# Predicting the thermal spike of a Xe ion in a magnetic junction

A Xe ion crosses a CoFeB/MgO stack in an accelerator test and leaves heat along its straight path. The question is how the radius of the heated region responds when one condition of the test or one property of the stack is changed.

Pause at each **Predict** and write down a sign (larger, smaller, unchanged) and a factor before reading on.

## The model and its baseline

The stack is replaced by a uniform, isotropic medium that extends without boundaries. Its volumetric heat capacity $C$ and thermal conductivity $\kappa$ do not depend on temperature, heat flows by Fourier's law, and there is no latent heat. The ion deposits heat $q$ per length instantaneously on an infinite straight line. The symbol $r$ is the perpendicular distance from that line, and $\theta(r,t)$ is the temperature rise above ambient.

The heated region is the set of points whose rise reaches at least $\Delta T$ at some time. Its points need not all be hot at the same moment.

The baseline values are these:

| Quantity | Value | Status |
|---|---|---|
| Energy loss per length | 10000 eV/nm | assumed |
| Fraction of it that becomes heat | 0.4 | assumed |
| Heat capacity $C$ | 3 × 10⁶ J/(m³ K) | assumed |
| Conductivity $\kappa$ | 10 W/(m K) | assumed |
| Marker temperature $T_m$ | 900 K | assumed |
| Ambient temperature $T_a$ | 300 K | test condition |

The first two rows give $q=$ 6.41 × 10⁻⁷ J/m. The last two give the threshold rise $\Delta T=T_m-T_a=$ 600 K. All radii and times below belong to this model medium.

## Step 1: find the radius

With the diffusivity $D=\kappa/C$, the rise after the line deposit is

$$\theta(r,t)=\frac{q}{\pi C s}\,e^{-r^2/s},\qquad s=4Dt .$$

This function satisfies $\partial_t\theta=D(\partial_r^2\theta+r^{-1}\partial_r\theta)$, and $\int_0^\infty C\theta\,2\pi r\,dr=q$ at every $t>0$, so the deposited heat is conserved.

**Predict.** A point at fixed $r>0$ first warms and then cools. At what $s$ is it hottest?

Differentiate the logarithm:

$$\frac{\partial\ln\theta}{\partial s}=-\frac1s+\frac{r^2}{s^2}.$$

This is positive for $s<r^2$ and negative for $s>r^2$, so the peak comes at $s=r^2$:

$$\theta_{\max}(r)=\frac{q}{\pi e\,C r^2}.$$

The peak rise falls with $r$. Setting it equal to $\Delta T$ gives the edge of the heated region:

$$\boxed{R=\sqrt{\frac{q}{\pi e\,C\,\Delta T}}}$$

The edge reaches its peak when $4Dt=R^2$, that is, at

$$t_R=\frac{R^2C}{4\kappa}=\frac{q}{4\pi e\,\kappa\,\Delta T}.$$

For the baseline, $R=$ 6.46 nm and $t_R=$ 3.13 ps.

A rearrangement helps with the predictions:

$$\pi R^2\,C\,\Delta T=\frac{q}{e}.$$

A fixed fraction $1/e$ of the deposited heat would warm the disc of radius $R$ uniformly by $\Delta T$. Below, $q/e$ is called the heat budget.

## Change 1: twice the heat per length

Double $q$ and keep everything else.

**Predict.** Does the radius double?

*Reasoning.* The budget $q/e$ doubles while the heat needed per area, $C\Delta T$, stays the same. The area therefore doubles, and the radius grows by less than a factor of 2.

*Calculation.* Since $R\propto q^{1/2}$,

$$\frac{R'}{R}=\sqrt2 .$$

The radius rises from 6.46 nm to 9.13 nm. The time $t_R$ is proportional to $q$, so it doubles to 6.25 ps.

## Change 2: a better heat conductor

Return to the baseline and raise $\kappa$ from 10 to 60 W/(m K), the compiled value for rock-salt MgO at 300 K (Toher 2017). The other properties remain those of the model medium.

**Predict.** Heat now leaves the track faster. Does the heated region grow because heat travels outward sooner, or shrink because the core cools sooner?

*Reasoning.* Neither. Conductivity enters $\theta$ through $s=4\kappa t/C$. A larger $\kappa$ makes the medium pass through the same sequence of temperature profiles at a higher speed. Each point reaches the same peak, but earlier.

*Calculation.* The expression for $R$ contains no $\kappa$, so

$$\frac{R'}{R}=1,\qquad \frac{t_R'}{t_R}=\frac{\kappa}{\kappa'} .$$

The radius stays at 6.46 nm, while the edge peaks at 0.521 ps instead of 3.13 ps.

## Change 3: a larger heat capacity

Return to the baseline and raise $C$ to an assumed 3.6 × 10⁶ J/(m³ K), with $\kappa$ held fixed.

**Predict.** Give the sign for $R$, and then separately for $t_R$. The second needs care, because a larger $C$ also lowers the diffusivity.

*Reasoning.* Each unit of area now needs more heat to warm by $\Delta T$, so the same budget covers a smaller disc. Two effects compete in the time: diffusion is slower, but the edge is closer.

*Calculation.* The radius follows $R\propto C^{-1/2}$:

$$\frac{R'}{R}=\sqrt{\frac{C}{C'}}=\ 0.913.$$

It falls to 5.89 nm. In $t_R=R^2C/(4\kappa)$ the product $R^2C$ equals $q/(\pi e\Delta T)$, which does not contain $C$. The two effects cancel, and $t_R$ remains 3.13 ps.

## Change 4: a warmer test chamber

Return to the baseline and raise the ambient temperature from 300 K to 400 K. The marker temperature $T_m$ stays fixed.

**Predict.** Which symbol in the boxed formula changes, and in which direction?

*Reasoning.* The medium starts closer to $T_m$, so the required rise $\Delta T=T_m-T_a$ becomes smaller. The same heat budget covers a larger area.

*Calculation.* The ratio contains temperature differences, not the ambient temperatures themselves:

$$\frac{R'}{R}=\sqrt{\frac{T_m-T_a}{T_m-T_a'}}=\ 1.10.$$

The radius grows to 7.07 nm, and $t_R$ grows to 3.75 ps.

For a quick estimate, differentiate $R\propto(T_m-T_a)^{-1/2}$:

$$\frac{dR}{dT_a}=\frac{R}{2(T_m-T_a)} .$$

Applied to the whole temperature step, this slope gives a radius of 7.00 nm. That is below the full result, because the slope itself increases as $T_a$ approaches $T_m$.

## Change 5: a track with a finite initial width

Return to the baseline, but spread the same $q$ over an initial Gaussian profile of width $a$:

$$\theta(r,0)=\frac{q}{\pi C a^2}\,e^{-r^2/a^2}.$$

**Predict.** Take first an assumed width $a=$ 4 nm, then an assumed width $a=$ 9 nm. Does a wider deposit give a wider heated region?

*Reasoning.* The initial Gaussian has the same shape as a line-deposit profile at $s=a^2$. The later evolution is therefore the old one with a head start:

$$s=a^2+4Dt .$$

If the old sequence reaches its greatest hot radius after $s=a^2$, nothing is lost. If it has already passed that moment, the greatest extent is missed.

*Calculation.* At a given $s$, let $\rho$ be the radius where $\theta=\Delta T$. Solving for it gives

$$\rho^2=s\ln\frac{q}{\pi C\Delta T\,s}=s\left(1+\ln\frac{R^2}{s}\right),\qquad \frac{d\rho^2}{ds}=\ln\frac{R^2}{s},$$

where $R$ is the line-deposit radius and $s\le eR^2$. The hot radius grows until $s=R^2$, where $\rho=R$, and then shrinks. The heated region thus has the radius

$$R_a=\begin{cases}R, & a\le R,\\[4pt] a\sqrt{1+\ln(R^2/a^2)}, & R<a\le\sqrt e\,R.\end{cases}$$

At $a=\sqrt e\,R$ the formula gives zero: the centre alone just reaches the threshold. For larger $a$ no point reaches it.

- For $a=$ 4 nm, the width is below $R$. The radius remains 6.46 nm, and the greatest extent comes earlier, at 1.93 ps.
- For $a=$ 9 nm, the width lies between $R$ and $\sqrt e\,R=$ 10.6 nm. The radius drops to 5.22 nm, and this greatest extent occurs at $t=0$.

Widening the deposit therefore leaves the heated radius unchanged at first and then reduces it. It never increases it in this model, since $d\rho^2/ds<0$ for $s>R^2$.

Change 5 is plotted here as the heated radius $R_a$ against the initial width $a$, with $q=$ 6.41 × 10⁻⁷ J/m, $C=$ 3 × 10⁶ J/(m³ K) and $\Delta T=$ 600 K held fixed. The curve is flat up to $a=R=$ 6.46 nm, then falls ever more steeply and reaches zero at $a=\sqrt e\,R=$ 10.6 nm.

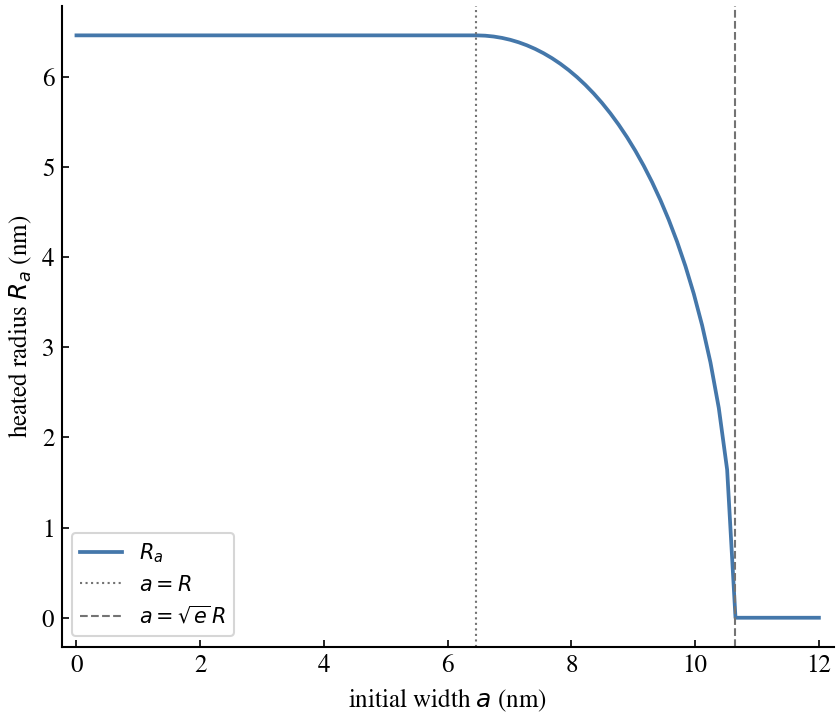

## Compare your predictions

Each row changes one condition from the baseline. The last column is the time of the greatest hot radius.

| Change | Radius (nm) | Ratio to baseline | Time (ps) |
|---|---|---|---|
| Baseline | 6.46 | 1 | 3.13 |
| $q$ doubled | 9.13 | 1.41 | 6.25 |
| $\kappa$ raised | 6.46 | 1 | 0.521 |
| $C$ raised | 5.89 | 0.913 | 3.13 |
| $T_a$ raised | 7.07 | 1.10 | 3.75 |
| $a=$ 4 nm | 6.46 | 1 | 1.93 |
| $a=$ 9 nm | 5.22 | 0.808 | 0 |

## One more change to try alone

Return to the line deposit and the baseline. So far the ion has travelled along the normal of the junction plane. Now tilt its path by 60° from the normal and keep $q$ per length of path.

**Predict.** What happens to $R$, and what happens to the heated area in the junction plane?

*Reasoning.* The medium is uniform and isotropic, so the heated cylinder around the path keeps its radius. The junction plane now cuts that cylinder obliquely, which lengthens the footprint along the tilt.

*Calculation.* Put the origin where the path meets the plane, with $x$ along the tilt and $y$ across it. For tilt angle $\beta$, a point in the plane has squared distance from the path

$$r^2=x^2+y^2-(x\sin\beta)^2=x^2\cos^2\beta+y^2 .$$

The edge $r=R$ is an ellipse with semi-axes $R/\cos\beta$ and $R$. Its area is

$$A=\frac{\pi R^2}{\cos\beta}=\frac{q}{e\,C\,\Delta T\cos\beta}.$$

The radius around the path remains 6.46 nm. The heated area in the plane grows from 131 nm² to 262 nm², a factor of 2.